# Four two-level blocks and a Weyl cone

**Student:** Suppose I model ZrTe5 by Weyl nodes with three unequal velocities. Which velocity sets the optical conductivity?

**Lecturer:** That model and all its parameters are assumed here, so the numbers below belong to the model and not to the material. One node has

$$H=\hbar\,(v_xk_x\sigma_x+v_yk_y\sigma_y+v_zk_z\sigma_z)+\hbar t\,v_zk_z ,\qquad 0\le t<1 .$$

All $v_i$ are positive, energies are counted from the node, $\mu>0$, and $t$ is the tilt, directed along $z$. Put $q_i=\hbar v_ik_i$, with length $q$ and direction $\mathbf n=\mathbf q/q$. Then

$$H=q\,(\mathbf n\cdot\boldsymbol\sigma+t\,n_z),\qquad E_\pm=q\,(tn_z\pm1).$$

Each direction carries a two-level block with gap $2q$. The velocities survive in two places: the volume element $d^3k=d^3q/(\hbar^3v_xv_yv_z)$ and the velocity operator, which is $v_x\sigma_x$ for a field along $x$. The square of the operator brings $v_x^2$, so the conductivity $\sigma_{xx}$ contains

$$\frac{v_x^2}{v_xv_yv_z}=\frac{1}{\bar v_x},\qquad \bar v_x=\frac{v_yv_z}{v_x}.$$

For a field along $z$ the same count gives $\bar v_z=v_xv_y/v_z$.

**Student:** Along $z$ the velocity operator also contains the tilt. Doesn't that change the absorption strength?

**Lecturer:** The operator is $v_z(\sigma_z+t)$, and the number $t$ cannot connect two orthogonal states of one block. For either field direction $a$, completeness gives

$$|\langle+|\sigma_a|-\rangle|^2=\langle+|\sigma_a^2|+\rangle-\langle+|\sigma_a|+\rangle^2=1-n_a^2 .$$

The tilt acts through the occupations.

**Student:** Then start without it. Where does the factor 24 come from?

**Lecturer:** Use the Kubo–Greenwood formula for independent electrons, vertical transitions and no broadening:

$$\mathrm{Re}\,\sigma_{aa}=\frac{\pi e^2}{\omega}\int\!\frac{d^3k}{(2\pi)^3}\,v_a^2(1-n_a^2)\,(f_--f_+)\,\delta(2q-\hbar\omega).$$

At zero temperature and $t=0$, the occupation difference is 1 for $\hbar\omega>2\mu$ and 0 for $\hbar\omega<2\mu$. Above the edge, the directions contribute $8\pi/3$ and the radial integral $\int q^2\delta(2q-\hbar\omega)\,dq$ contributes $(\hbar\omega)^2/8$. Hence, per node,

$$\mathrm{Re}\,\sigma_{aa}=S_a=\frac{e^2\omega}{24\pi\hbar\bar v_a}.$$

**Student:** You promised a small model, but that integral runs over a whole sphere of directions.

**Lecturer:** Four directions can replace it. Let $c=n_z$ and take $c=\pm1/\sqrt3$, each with azimuth $0$ and $\pi/2$. Over these four blocks, each of $n_x^2$, $n_y^2$ and $n_z^2$ averages to $1/3$, as on the sphere. The mean of $1-n_a^2$ is therefore $2/3$, and $S_a$ follows unchanged.

**Student:** A tilt spoils that symmetry. Which blocks may absorb?

**Lecturer:** Resonance fixes $q=\hbar\omega/2$. The lower state has energy $-q(1-tc)<0$, so it is filled. The upper state must be empty, which requires $q(1+tc)>\mu$, or

$$c>x,\qquad x=\frac1t\left(\frac{2\mu}{\hbar\omega}-1\right),\qquad t>0.$$

No direction qualifies for $x\ge1$, and all do for $x<-1$. The single edge at $2\mu$ thus spreads over

$$\frac{2\mu}{1+t}<\hbar\omega<\frac{2\mu}{1-t}.$$

**Student:** Inside that window your four fixed directions would switch on in steps. Isn't the true curve smooth there?

**Lecturer:** So we choose the four directions within the allowed cap, at each photon energy:

$$c_\pm=\frac{1+x}{2}\pm\frac{1-x}{2\sqrt3},\qquad \text{azimuth }0\text{ or }\pi/2 .$$

**Student:** Moving the points with frequency looks like fitting the answer.

**Lecturer:** Nothing is fitted. After the azimuthal average, the strengths are $1-c^2$ along the tilt and $(1+c^2)/2$ across it. The cap integral therefore needs the mean of $c^2$ between $x$ and 1, which is $(1+x+x^2)/3$. The two latitudes reproduce it:

$$\frac{c_+^2+c_-^2}{2}=\frac{(1+x)^2}{4}+\frac{(1-x)^2}{12}=\frac{1+x+x^2}{3}.$$

Each block represents a quarter of the cap. Relative to the full sphere, the absorption is

$$F_a=\frac{3(1-x)}{16}\sum_{\text{4 blocks}}(1-n_a^2).$$

Inserting the sum of squares gives

$$F_z=\frac{(1-x)(2-x-x^2)}{4}=\frac{2-3x+x^3}{4},$$

$$F_x=F_y=\frac{(1-x)(4+x+x^2)}{8}=\frac{4-3x-x^3}{8}.$$

**Student:** And the general statement, with all directions kept?

**Lecturer:** It is

$$F_z=\frac34\int_x^1(1-c^2)\,dc,\qquad F_x=\frac38\int_x^1(1+c^2)\,dc,$$

and these integrals give the same two polynomials. In the window, $\mathrm{Re}\,\sigma_{aa}=S_aF_a$. At $x=1$ both factors vanish, and at $x=-1$ both equal 1.

**Student:** Show me numbers.

**Lecturer:** Assume $\mu$ = 50 meV, $t$ = 0.4, and velocities $v_x$ = 6 × 10⁵ m/s, $v_y$ = 4 × 10⁵ m/s and $v_z$ = 2 × 10⁵ m/s. The effective velocities are $\bar v_x$ = 1.33 × 10⁵ m/s and $\bar v_z$ = 1.20 × 10⁶ m/s. The window runs from 71.4 to 167 meV. For one node at zero temperature:

| $\hbar\omega$ (meV) | $x$ | $F_z$ | $F_x$ | $\mathrm{Re}\,\sigma_{zz}$ (S/cm) | $\mathrm{Re}\,\sigma_{xx}$ (S/cm) |
|---|---|---|---|---|---|
| 80 | 0.625 | 0.0923 | 0.235 | 0.302 | 6.92 |
| 125 | −0.500 | 0.844 | 0.703 | 4.31 | 32.3 |

In the second row, the blocks sit at $c_+$ = 0.683 and $c_-$ = −0.183. Multiplied by $3(1-x)/16$, their sums of $1-n_a^2$ give 0.844 along the tilt and 0.703 across it, in agreement with the table.

**Student:** In the first row $F_z$ is the smaller factor, in the second the larger. Is that an accident of your parameters?

**Lecturer:** No. Subtract the polynomials:

$$F_z-F_x=-\frac{3x(1-x^2)}{8}.$$

Within the window the sign changes at $x=0$, which is $\hbar\omega=2\mu$. There both factors equal $1/2$, for any tilt $0<t<1$. In the part of the window below that energy, $0<x<1$, so the mean of $c^2$ over the cap, $(1+x+x^2)/3$, exceeds $1/3$, and the mean of $1-c^2$ is smaller than that of $(1+c^2)/2$.

Absorption along the tilt lags behind absorption across it below $2\mu$ and leads above, as the plot of $F_z$ and $F_x$ against photon energy shows for zero temperature, $\mu$ = 50 meV and $t$ = 0.4. Both curves climb from 0 to 1 across the same window and cross at the marked energy $2\mu$, at half their full height.

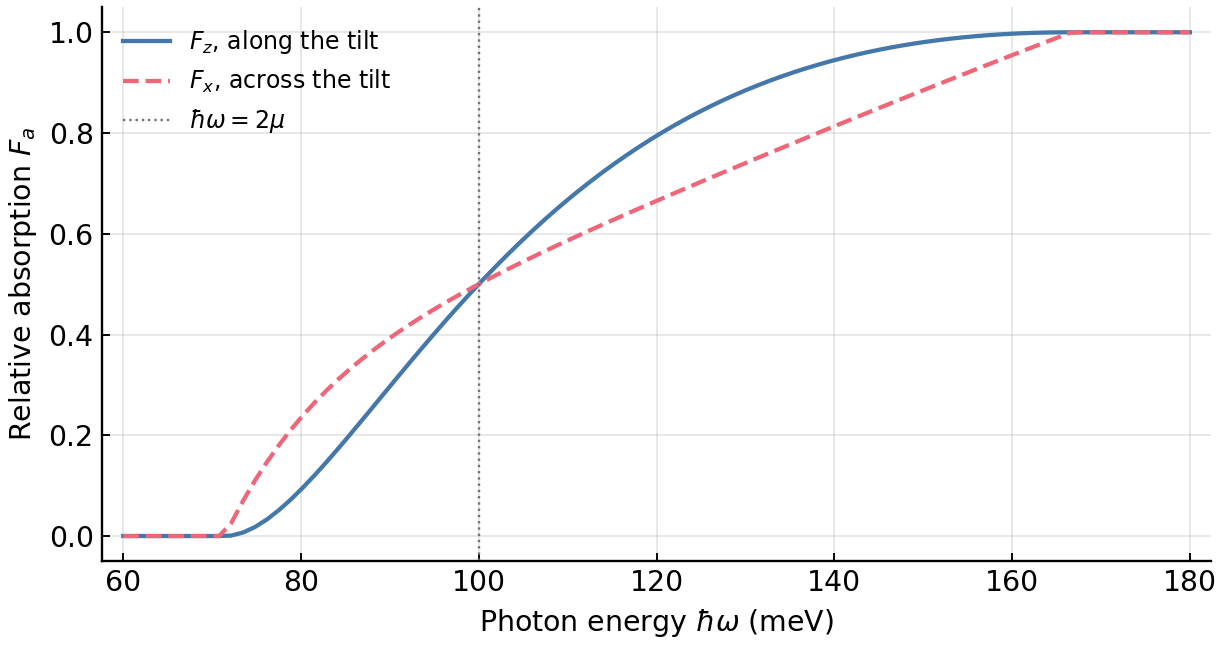

**Student:** Would a second node with the opposite tilt undo this?

**Lecturer:** Reversing the tilt maps $c$ to $-c$, and both strengths are even in $c$. With the same $\mu$ and velocities, that node has the same $\mathrm{Re}\,\sigma_{aa}$, so the pair doubles it.

**Student:** What about the intraband part?

**Lecturer:** Take an upright cone, $t=0$, and define its weight by $\mathrm{Re}\,\sigma_{aa}^{\rm intra}=\pi\varepsilon_0\omega_{p,a}^2\,\delta(\omega)$. The band velocities are $\pm v_an_a$, so clean-band linear response gives

$$\varepsilon_0\omega_{p,a}^2=e^2\sum_\pm\int\!\frac{d^3k}{(2\pi)^3}\,v_a^2n_a^2\left(-\frac{\partial f}{\partial E}\right)_{E=\pm q}.$$

The four upright directions again supply the mean $n_a^2=1/3$. The two bands join into one energy integral:

$$\varepsilon_0\omega_{p,a}^2=\frac{e^2}{6\pi^2\hbar^3\bar v_a}\int_{-\infty}^{\infty}E^2\left(-\frac{\partial f}{\partial E}\right)dE=\frac{e^2}{6\pi^2\hbar^3\bar v_a}\left[\mu^2+\frac{\pi^2(k_BT)^2}{3}\right].$$

For the last step, write $E=\mu+k_BTs$. The term linear in $s$ integrates to zero, and the mean of $s^2$ is $\pi^2/3$.

**Student:** So the same $\bar v_a$ governs both parts?

**Lecturer:** Yes, for the upright cone. At 100 K, with the same assumed $\mu$ and velocities, $\hbar\omega_{p,x}$ = 97.8 meV and $\hbar\omega_{p,z}$ = 32.6 meV per node, without background screening. Their ratio is $\sqrt{\bar v_z/\bar v_x}=v_x/v_z$, here 3.00.